# Appendix. Limits and scaling of the Penney–Dirac bond order

## A.1 Model and definition

Each of $N$ sites carries one $\pi$ electron, with spin $\mathbf s_r$ in units of $\hbar$. On the $2^N$ spin states the valence bond Hamiltonian is taken to be

$$H=Q-\sum_{\langle rs\rangle}J_{rs}P_{rs},\qquad P_{rs}=\tfrac12+2(\mathbf s_r\cdot\mathbf s_s).\tag{A1}$$

The sum runs over bonded pairs, $Q$ is a constant, and $P_{rs}$ exchanges two spins. The exchange parameters are negative, $J_{rs}=-K_{rs}<0$, and independent of temperature. All results below refer to this Hamiltonian. For connected systems whose bonds join two sublattices of equal size, the Lieb–Mattis theorem makes the ground state a nondegenerate singlet.

The Penney–Dirac bond order is

$$p_{rs}=-\tfrac43\langle\mathbf s_r\cdot\mathbf s_s\rangle=\tfrac13\left(1-2\langle P_{rs}\rangle\right).\tag{A2}$$

It equals 1 for a singlet pair, 0 for uncorrelated spins and $-1/3$ for a triplet pair. For a level of energy $E$ that is nondegenerate apart from its spin multiplicity, the Hellmann–Feynman theorem at fixed $Q$ gives $\partial E/\partial J_{rs}=-\langle P_{rs}\rangle$, so that

$$p_{rs}=\frac13\left(1+2\frac{\partial E}{\partial J_{rs}}\right).\tag{A3}$$

In thermal equilibrium the free energy replaces $E$. The total spin annihilates a singlet and $\mathbf s_r^2=3/4$, so every singlet obeys the sum rule $\sum_{s\ne r}p_{rs}=1$, in which nonbonded pairs are included.

## A.2 Dimensional analysis

Multiplying all couplings by one positive factor rescales $H-Q$ and leaves its eigenvectors unchanged. Ground-state bond orders therefore depend on ratios of couplings and not on their common scale. By (A1) and (A2), the mean energy of any state is

$$\langle H\rangle-Q=\tfrac12\sum_{\langle rs\rangle}K_{rs}\,(1-3p_{rs}),\tag{A4}$$

so the ground state maximises $\sum K_{rs}p_{rs}$.

Butadiene is modelled as the chain 1–2–3–4. Its three couplings and the thermal energy $k_BT$ form three dimensionless groups, defined by

$$K_{12}=K(1+\delta),\quad K_{34}=K(1-\delta),\quad K_{23}=\lambda K,\quad x=\frac{K}{k_BT},$$

with $\lambda>0$ and $|\delta|<1$. Levels are written $E=Q+K\varepsilon$. The terminal and central bond orders are denoted $p_t$ and $p_c$.

## A.3 The four-site ground state

Four spins have two singlet states. In the first, the two terminal pairs are both singlets; in the second, both are triplets. At zero total spin a pair and its complement have the same spin, so $P_{12}=P_{34}$, $P_{23}=P_{14}$ and $P_{13}=P_{24}$ in this space.

Spins 2 and 3 are uncorrelated in the first state, which gives $P_{23}$ the diagonal element $1/2$. Its eigenvalues $\pm1$ fix the other elements up to a phase:

$$P_{12}=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad P_{23}=\frac12\begin{pmatrix}1&\sqrt3\\ \sqrt3&-1\end{pmatrix}.$$

The singlet block of $(H-Q)/K$ is $2P_{12}+\lambda P_{23}$, with eigenvalues

$$\varepsilon=\mp R,\qquad R=\sqrt{\lambda^2-2\lambda+4}.\tag{A5}$$

The asymmetry $\delta$ has dropped out. The two terminal bonds thus have equal ground-state orders even when their couplings differ.

For any level with $\langle P_{12}\rangle=\langle P_{34}\rangle$, the relations $\langle P_{23}\rangle=\partial_\lambda\varepsilon$ and $\varepsilon=2\langle P_{12}\rangle+\lambda\langle P_{23}\rangle$ give

$$p_t=\tfrac13(1-\varepsilon+\lambda\,\partial_\lambda\varepsilon),\qquad p_c=\tfrac13(1-2\,\partial_\lambda\varepsilon).\tag{A6}$$

For the ground state, $\varepsilon=-R$, these become

$$p_t=\frac13\left(1+\frac{4-\lambda}{R}\right),\qquad p_c=\frac13\left(1+\frac{2(\lambda-1)}{R}\right).\tag{A7}$$

The nonbonded orders are $p_{14}=p_c$ and, by the sum rule, $p_{13}=1-p_t-p_c$. With equal couplings, $\lambda=1$, the terminal order is $(1+\sqrt3)/3$ = 0.911 and the central order is $1/3$ = 0.333.

## A.4 The coupling ratio

**Weak central bond.** The binomial series gives

$$\frac1R=\frac12\left(1+\frac\lambda4-\frac{\lambda^2}{32}-\frac{7\lambda^3}{128}+\dots\right),$$

and insertion in (A7) yields

$$p_t=1-\frac{\lambda^2}{16}-\frac{\lambda^3}{32}+O(\lambda^4),\qquad p_c=\frac\lambda4+\frac{3\lambda^2}{32}+\frac{\lambda^3}{128}+O(\lambda^4).\tag{A8}$$

The limit is two separate double bonds. The central bond gains order linearly in $\lambda$, while the terminal bonds lose it quadratically. The slopes at any $\lambda$ are

$$\frac{dp_t}{d\lambda}=-\frac{\lambda}{R^3},\qquad\frac{dp_c}{d\lambda}=\frac{2}{R^3},\tag{A9}$$

so both orders are monotonic.

**Strong central bond.** Since $R(4/\lambda)=2R(\lambda)/\lambda$, the orders (A7) obey the duality

$$p_t(\lambda)=p_c(4/\lambda).\tag{A10}$$

Replacing $\lambda$ by $4/\lambda$ in (A8) therefore gives

$$p_t=\frac1\lambda+\frac{3}{2\lambda^2}+\frac{1}{2\lambda^3}+O(\lambda^{-4}),\qquad p_c=1-\frac1{\lambda^2}-\frac{2}{\lambda^3}+O(\lambda^{-4}).\tag{A11}$$

Because $p_{14}=p_c\to1$, the limit is the structure with a central double bond and a long bond between the end sites.

**Crossover.** From (A7),

$$p_c-p_t=\frac{\lambda-2}{R}.$$

The orders cross at the self-dual point $\lambda=2$, where both equal $2/3$ and the central coupling balances the sum of the terminal couplings. The branch points of $R$ lie at $\lambda=1\pm i\sqrt3$, which have modulus 2. Hence (A8) converges for $\lambda<2$ and (A11) for $\lambda>2$.

The plot below shows the ground-state orders (A7), which do not depend on $\delta$, against $\lambda$ on a logarithmic axis. On this axis the duality (A10) makes the two curves mirror images about the line $\lambda=2$, where they cross. The chain passes smoothly from two separate double bonds on the left ($p_t\to1$, $p_c\to0$) to a central double bond on the right ($p_t\to0$, $p_c\to1$).

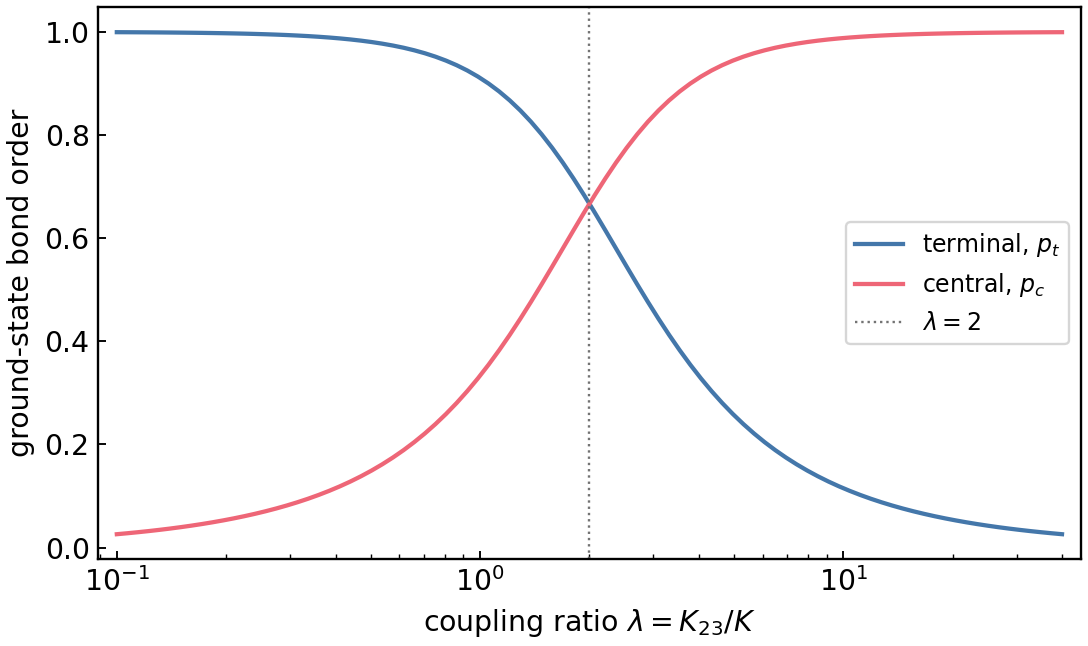

Define the crossover interval by $|p_c-p_t|<1/2$. Its ends solve $3\lambda^2-14\lambda+12=0$, giving $\lambda=(7\mp\sqrt{13})/3$, or 1.13 and 3.54. The equal-coupling chain lies below this interval. At $\lambda=1$ the terms shown in (A8) give $p_t\approx$ 0.906 and $p_c\approx$ 0.352, against 0.911 and 0.333 from (A7).

## A.5 Excited levels and terminal asymmetry

The quintet has every $P_{rs}=1$, so $\varepsilon=2+\lambda$. The four states with one reversed spin contain one component of the quintet and one of each of the three triplets. In this basis $P_{rs}$ moves the reversed spin between $r$ and $s$, and acts as unity if that spin is elsewhere. Removing the quintet factor from the secular determinant leaves

$$(2+\lambda-\varepsilon)(\varepsilon^2-R^2)+4(1-\delta^2)(2-\varepsilon)=0.\tag{A12}$$

At $\delta=0$ the roots are $\lambda$ and $1\mp W$, where $W=\sqrt{1+\lambda^2}$. Equation (A6) then gives the bond orders of all the levels.

| Total spin | $\varepsilon$ | $3p_t$ | $3p_c$ |
|---|---|---|---|
| 0 | $\mp R$ | $1\pm(4-\lambda)/R$ | $1\pm2(\lambda-1)/R$ |
| 1 | $1\mp W$ | $\pm1/W$ | $1\pm2\lambda/W$ |
| 1 | $\lambda$ | $1$ | $-1$ |
| 2 | $2+\lambda$ | $-1$ | $-1$ |

The levels $-R$ and $1-W$ are negative and the rest are positive, so the first excited level is the triplet $1-W$. The singlet–triplet gap $\Delta$ is

$$\frac\Delta K=R+1-W=\begin{cases}2-\dfrac\lambda2-\dfrac{5\lambda^2}{16}+O(\lambda^3),&\lambda\to0,\\ \dfrac1\lambda+\dfrac{3}{2\lambda^2}+O(\lambda^{-3}),&\lambda\to\infty.\end{cases}\tag{A13}$$

The asymmetry enters the gap through (A12). Linearising that equation at fixed $\lambda$, about $\varepsilon=1-W$ for small $\delta$ and about $\varepsilon=-R$ for small $1-\delta^2$, gives

$$\frac\Delta K\simeq\begin{cases}R+1-W-\dfrac{2(1+W)}{W(W+\lambda-1)}\,\delta^2,&\delta\to0,\\ \dfrac{2(2+R)}{R(2+\lambda+R)}\,(1-\delta^2),&|\delta|\to1.\end{cases}\tag{A14}$$

As $|\delta|\to1$ one end spin decouples. The ground-state orders (A7) are unchanged, but the range $k_BT\ll\Delta$ in which that state dominates shrinks in proportion to $1-\delta^2$.

## A.6 Temperature

Take $\delta=0$ and measure energies from $Q$. The partition function is

$$Z=2\cosh(xR)+6e^{-x}\cosh(xW)+3e^{-\lambda x}+5e^{-(2+\lambda)x}.$$

The thermal orders are the Boltzmann means of the tabulated ones, or equivalently

$$p_t(T)=\frac13\left(1+\partial_x\ln Z-\frac\lambda x\,\partial_\lambda\ln Z\right),\qquad p_c(T)=\frac13\left(1+\frac2x\,\partial_\lambda\ln Z\right).\tag{A15}$$

**Low temperature.** As $T\to0$ at fixed $\lambda$, the leading correction to either order comes from the lowest triplet:

$$p(T)\simeq p(0)+3\left[p^{(1)}-p(0)\right]e^{-\Delta/k_BT},\tag{A16}$$

with $p_t^{(1)}=1/(3W)$ and $p_c^{(1)}=(1+2\lambda/W)/3$. At $\lambda=1$ these triplet orders are 0.236 and 0.805, so the excitation reverses the ranking of the bonds.

Both $p_c^{(1)}$ and $p_c(0)$ have the form $\tfrac13(1+2u/\sqrt{1+u^2})$, which increases with $u$. The triplet has $u=\lambda$ and the ground state has the smaller value $u=(\lambda-1)/\sqrt3$. The central order therefore rises on first heating for every $\lambda>0$.

**High temperature.** For $x\ll1$ and $\lambda x\ll1$,

$$\ln\frac{Z}{16}=-\frac{2+\lambda}{2}x+\frac{3(2+\lambda^2)}{8}x^2+\frac{2+\lambda^3}{8}x^3-\frac{2+8\lambda^2+\lambda^4}{64}x^4+O(x^5),$$

and (A15) gives

$$\begin{aligned}p_t&=\frac x2+\frac{x^2}{4}-\frac{1+2\lambda^2}{24}x^3+O(x^4),\\ p_c&=\frac{\lambda x}{2}+\frac{\lambda^2x^2}{4}-\frac{\lambda(\lambda^2+4)}{24}x^3+O(x^4).\end{aligned}\tag{A17}$$

Through second order each bond responds to its own coupling; the neighbouring bonds enter at third order. Near $\lambda=1$ the leading terms of $p_c-p_t$ are $(\lambda-1)x/2-x^3/12$. The crossing thus moves from $\lambda=2$ at zero temperature to $\lambda\simeq1+x^2/6$ at high temperature.

**Crossovers.** Since $p_c$ first rises and finally tends to zero, it has a maximum. At $\lambda=1$, numerical solution places the maximum, $p_c$ = 0.444, at $k_BT/K$ = 0.767. The terminal order has fallen to half its ground-state value at $k_BT/K$ = 1.22.

For $\lambda\to0$ the terminal order reduces to that of an isolated bond,

$$p_t=\frac{1-q}{1+3q},\qquad q=e^{-2x},$$

with a crossover at $x\sim1/2$.

For $\lambda\to\infty$ two scales separate. At fixed $y=\Delta/k_BT$ the ground singlet and the lowest triplet carry all the weight. Their terminal orders approach $1/\lambda$ and $1/(3\lambda)$, so

$$\lambda p_t\to\frac{1+e^{-y}}{1+3e^{-y}}.$$

The terminal order thus drops from $1/\lambda$ to $1/(2\lambda)$ around $k_BT\sim K/\lambda$, while $p_c$ stays near 1. At fixed $\lambda x$, the central order follows the isolated-bond formula with $q=e^{-2\lambda x}$ and decays around $\lambda x\sim1/2$.

## A.7 Ring closure and chain length

In this section all couplings are equal, $N$ is even and $T=0$.

**Four-site ring.** Closing the chain adds $P_{14}$, which equals $P_{23}$ on singlets. The ring is therefore equivalent to the chain at $\lambda=2$, and each bond has $p=2/3$.

**Benzene.** Let $\Pi=\sum(1-P_{rs})/2$ be the sum of the singlet projectors on the six bonds, and orient each singlet pair from its odd site to its even site. A projector leaves a structure unchanged if its two sites are already paired. Otherwise it gives half the structure in which those sites are paired and their former partners are paired with each other.

For the sum $\Phi_K$ of the two Kekulé structures and the sum $\Phi_D$ of the three Dewar structures, this rule gives

$$\Pi\Phi_K=3\Phi_K+\Phi_D,\qquad\Pi\Phi_D=3\Phi_K+2\Phi_D.$$

The eigenvalue $(5+\sqrt{13})/2$ has positive coefficients on all five structures. By the Perron–Frobenius theorem it is the largest singlet eigenvalue, and it belongs to the ground state because $H-Q=K(6-2\Pi)$. Equation (A2) gives $p=\tfrac13(\tfrac23\Pi-1)=(2+\sqrt{13})/9$ = 0.623.

**Infinite chain.** Hulthén's ground-state energy for the uniform antiferromagnetic spin-½ ring, in the limit $N\to\infty$, corresponds to $\langle\mathbf s_r\cdot\mathbf s_{r+1}\rangle=\tfrac14-\ln2$. Taking this result as given, $p_\infty=(4\ln2-1)/3$ = 0.591.

**Approach to the limit.** Let $\bar p_N$ be the mean order of the $N-1$ bonds of an open chain. By (A4), no $N$ consecutive sites of a long ring can have a bond-order sum above $(N-1)\bar p_N$, so $p_\infty\le\bar p_N$. A product of $N$-site ground states is a trial state for the long ring, with zero order on the joining bonds, so $p_\infty\ge(N-1)\bar p_N/N$. Together these give

$$0\le\bar p_N-p_\infty\le\frac{p_\infty}{N-1}.\tag{A18}$$

Butadiene has $\bar p_4$ = 0.718, an excess of 0.127 against the bound 0.197. Numerical diagonalisation of (A1) for six sites gives $\bar p_6$ = 0.665, an excess of 0.074 against the bound 0.118.

## A.8 Numbers for the butadiene model

Equations (A7) and (A13) give the following ground-state orders and gaps at $\delta=0$. The rows $\lambda=1/2$ and 8, and the rows $\lambda=1$ and 4, are dual pairs under (A10).

| $\lambda$ | $p_t$ | $p_c$ | $p_{13}$ | $\Delta/K$ |
|---|---|---|---|---|
| 1/2 | 0.980 | 0.148 | -0.129 | 1.685 |
| 1 | 0.911 | 0.333 | -0.244 | 1.318 |
| 2 | 0.667 | 0.667 | -0.333 | 0.764 |
| 4 | 0.333 | 0.911 | -0.244 | 0.341 |
| 8 | 0.148 | 0.980 | -0.129 | 0.149 |

To introduce geometry, assume that a coupling decays with bond length $r$ as $e^{-r/\ell}$. If the central bond is longer than the terminal bonds by $d$, then $\lambda=e^{-d/\ell}$, and the ground-state orders depend on geometry through $d/\ell$. For $|d|\ll\ell$, (A9) gives

$$p_t\simeq\frac{1+\sqrt3}{3}+\frac{d}{3\sqrt3\,\ell},\qquad p_c\simeq\frac13-\frac{2d}{3\sqrt3\,\ell}.\tag{A19}$$

To first order the central bond loses what the two terminal bonds gain together.

Take the assumed model parameters $\ell$ = 0.4 Å, $d$ = 0.1 Å and $K$ = 1 eV. Then $\lambda$ = 0.779, and (A7) gives $p_t$ = 0.948 and $p_c$ = 0.249. The linear forms (A19) give 0.959 and 0.237. Reaching the crossing at $\lambda=2$ would require a central bond shorter than the terminal bonds by $\ell\ln2$ = 0.277 Å.

The model's gap is $\Delta$ = 1.48 eV. At $T$ = 300 K the ratio $\Delta/k_BT$ is 57.2, and (A16) gives a thermal increase in $p_c$ of 2.1 × 10⁻²⁵. With these parameters the model lies below the crossover interval in $\lambda$ and in the low-temperature regime.